# Optimum generator absorbance for acid at the film bottom

At low dose, the acid density formed at the bottom of a resist film of thickness $d$ is largest when the photoacid generator alone satisfies

$$a_P d = 1,\qquad A_P=\log_{10}e .$$

The optimum generator absorbance is therefore 0.434, and it does not depend on the absorption of the matrix. Two derivations follow, one by calculus on a continuous film and one by counting photons in thin sheets.

## Conventions and shared premises

- $a_P$ and $a_M$ are the Napierian absorption coefficients of generator and matrix: each alone would reduce the light by $e^{-a_Pz}$ or $e^{-a_Mz}$ over a depth $z$.
- $A_P$ is the decadic absorbance of the generator over the whole film, so $A_P=a_Pd/\ln 10=a_Pd\,\log_{10}e$.
- The generator has number density $n$ and absorption cross-section $\sigma$, with $a_P=\sigma n$. The loading $n$ is varied; $\sigma$, $a_M$ and $d$ are held fixed.
- $F_0$ is the photon fluence (photons per area) that has entered the film at $z=0$. The light is monochromatic, travels straight down and is not returned by the substrate.
- $\phi$ is the number of acids formed per photon absorbed by the generator. It does not depend on $n$. Photons absorbed by the matrix form no acid.
- Each acid consumes one generator molecule, and there is no other loss of generator. The matrix coefficient does not change during exposure.
- $H$ is the number density of acid where it is formed, before any diffusion or reaction.

**Meaning of low dose.** Where the local fluence is $F$, the remaining generator density $n'$ obeys $dn'/dF=-\phi\sigma n'$. The converted fraction is thus $1-e^{-\phi\sigma F}$. Absorption can only lower the fluence, so $F\le F_0$ and the converted fraction is at most $\phi\sigma F_0$. As $F_0\to0$, it vanishes at every depth, and the absorption coefficients keep their initial values to leading order, provided that the photoproducts have finite cross-sections. The acid density becomes

$$H=n\left(1-e^{-\phi\sigma F}\right)\;\to\;\phi\sigma nF=\phi a_PF .$$

Both routes work at this leading order in $F_0$.

## Route 1: continuous film and a derivative

**Step 1: light at the bottom.** In a layer of thickness $dz$, generator and matrix remove the fractions $a_P\,dz$ and $a_M\,dz$ of the light. Hence

$$\frac{dF}{dz}=-(a_P+a_M)F,\qquad F(0)=F_0,$$

which integrates to

$$F(d)=F_0e^{-(a_P+a_M)d}.$$

**Step 2: acid at the bottom.** Inserting this fluence into $H=\phi a_PF$ gives

$$H(d)=\phi F_0\,a_P\,e^{-(a_P+a_M)d}.$$

The loading enters twice. The factor $a_P$ counts the absorbers at the bottom, and the factor $e^{-a_Pd}$ is the shadow cast by the generator above them.

**Step 3: the maximum.** With $a_M$, $d$, $\phi$ and $F_0$ fixed,

$$\frac{\partial H(d)}{\partial a_P}=\phi F_0\,(1-a_Pd)\,e^{-(a_P+a_M)d}.$$

The exponential is positive, so the sign is that of $1-a_Pd$. The acid density rises for $a_Pd<1$ and falls for $a_Pd>1$. The point $a_Pd=1$ is therefore the unique maximum over all positive loadings. Its absorbance is $A_P=\log_{10}e$, and the acid density there is

$$H_{\max}=\frac{\phi F_0}{d}\,e^{-1-a_Md}.$$

The matrix coefficient lowers the height of the maximum but leaves its position unchanged.

## Route 2: photon counting and an inequality

This route uses neither the differential equation for the light nor a derivative with respect to the loading. Write $x=a_Pd=\sigma nd$ and $m=a_Md$.

**Step 1: cut the film into cells.** Divide the film into $N$ equal cells, with $N$ larger than 1, $x$ and $m$. Replace each cell by a matrix sheet followed by a generator sheet. The generator sheet holds $nd/N$ molecules per area, each of which blocks an area $\sigma$ without overlap. It captures an arriving photon with probability

$$p=\frac{\sigma nd}{N}=\frac{x}{N}.$$

The matrix sheet captures one with probability $m/N$. Captures in different sheets are independent.

**Step 2: follow a photon to the last cell.** To form acid there, a photon must pass $N$ matrix sheets and $N-1$ generator sheets, and then be captured by the last generator sheet. The probability is

$$\left(1-\frac mN\right)^N(1-p)^{N-1}p .$$

Multiplying by $\phi F_0$ and dividing by the cell thickness $d/N$ gives the acid density in the last cell:

$$H_N=\frac{\phi F_0}{d}\left(1-\frac mN\right)^N\,Np(1-p)^{N-1}.$$

The matrix appears in a separate factor that does not contain $p$.

**Step 3: bound the generator factor.** Take the $N$ non-negative numbers consisting of $(N-1)p$ once and $1-p$ repeated $N-1$ times. Their sum is $N-1$, whatever $p$ is. The inequality between geometric and arithmetic means gives

$$(N-1)p\,(1-p)^{N-1}\le\left(\frac{N-1}{N}\right)^N .$$

Multiplication by $N/(N-1)$ yields

$$Np(1-p)^{N-1}\le\left(1-\frac1N\right)^{N-1}.$$

Equality requires all $N$ numbers to be equal, so $(N-1)p=1-p$ and $p=1/N$. Since $x=Np$, the optimum is $x=1$ for every admissible number of cells.

**Step 4: return to the uniform film.** Let $N\to\infty$ at fixed $x$ and $m$. The sheets become a uniform mixture, the last cell shrinks to the bottom plane, and

$$H_N\to\frac{\phi F_0}{d}\,e^{-m}\,xe^{-x},\qquad xe^{-x}\le e^{-1}.$$

The value $x=1$ reaches the bound.

**Step 5: uniqueness.** A limit can turn a strict inequality into an equality, so uniqueness needs its own proof. Suppose that some $x\ne1$ also gave $xe^{-x}=e^{-1}$. For the midpoint $y=(1+x)/2$, the strict inequality $y>\sqrt{x}$ gives

$$ye^{-y}>\sqrt{x}\,e^{-(1+x)/2}=\sqrt{xe^{-x}\,e^{-1}}=e^{-1}.$$

This contradicts the bound. Hence $a_Pd=1$ is the unique optimum, again with $A_P=\log_{10}e$.

## Application to a thick i-line film

Consider a film of 10 µm exposed at 365 nm, with an entering dose of 1 mJ/cm². The generator is a model oxime sulfonate with an assumed cross-section of 2 × 10⁻¹⁷ cm² and an assumed acid yield $\phi$ of 0.2. The matrix has an assumed Napierian coefficient of 0.02 µm⁻¹. The numbers below that use these parameters belong to the model.

1. **Loading.** The condition $\sigma nd=1$ gives $n=1/(\sigma d)$, which is 5.00 × 10¹⁹ cm⁻³.
2. **Photon fluence.** Dividing the dose by the photon energy $hc/\lambda$ gives $F_0$ as 1.84 × 10¹⁵ cm⁻².
3. **Low-dose condition.** The bound $\phi\sigma F_0$ on the converted fraction is 0.00735.
4. **Acid at the bottom.** The leading-order formula for $H_{\max}$ gives 1.11 × 10¹⁷ cm⁻³.

If the assumed matrix coefficient is raised to 0.1 µm⁻¹, the best loading stays the same. The acid density at the bottom is multiplied by 0.449.

Does a more strongly absorbing matrix shift the best generator absorbance? The leading-order acid density at the bottom is plotted against $A_P$ for the two matrix coefficients, with the film thickness held at 10 µm, the entering dose at 1 mJ/cm² and the acid yield at 0.2. Both curves peak at the same absorbance, 0.434, and the stronger matrix absorption only lowers the acid density.

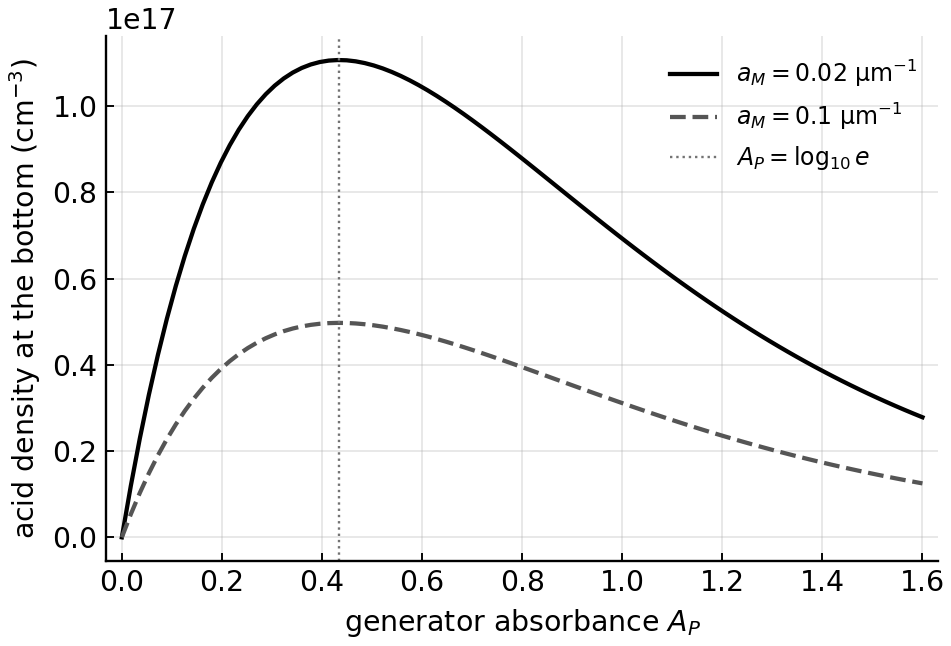

For other loadings, the acid at the bottom relative to its maximum is $xe^{1-x}$. The ratio of acid at the top to acid at the bottom is $e^{x+m}$. With the first matrix coefficient, these expressions give:

| $a_Pd$ | Generator absorbance | Bottom acid / maximum | Top acid / bottom acid |
|---|---|---|---|
| 1/2 | 0.217 | 0.824 | 2.01 |
| 1 | 0.434 | 1 | 3.32 |
| 2 | 0.869 | 0.736 | 9.03 |

Halving the optimum loading costs less bottom acid than doubling it, and it also makes the acid profile more even. The loading that maximises acid at the bottom does not equalise acid through the film: the top-to-bottom ratio increases with $x$ throughout.

## What each route assumes

Both routes use the shared premises listed above. In particular, $a_M$ must stay fixed while the generator loading changes. If added generator displaced absorbing matrix, $a_M$ would depend on $a_P$, and the matrix factor could no longer be separated from the maximisation.

| | Route 1 | Route 2 |
|---|---|---|
| Description of the film | Continuous absorbing medium | Alternating thin sheets, then the limit $N\to\infty$ |
| Law for the light | Loss in $dz$ proportional to local fluence | Independent capture probabilities in successive sheets |
| Origin of the exponential | Solution of a differential equation | Limit of a product of survival probabilities |
| Proof of the maximum | Sign of the derivative | Inequality of arithmetic and geometric means |
| Proof of uniqueness | One change of sign | Midpoint argument |

Route 1 needs a fluence that is differentiable in depth and an acid density that is differentiable in loading. Route 2 needs neither as a premise, but it needs absorbers that do not overlap within a sheet and are uncorrelated between sheets.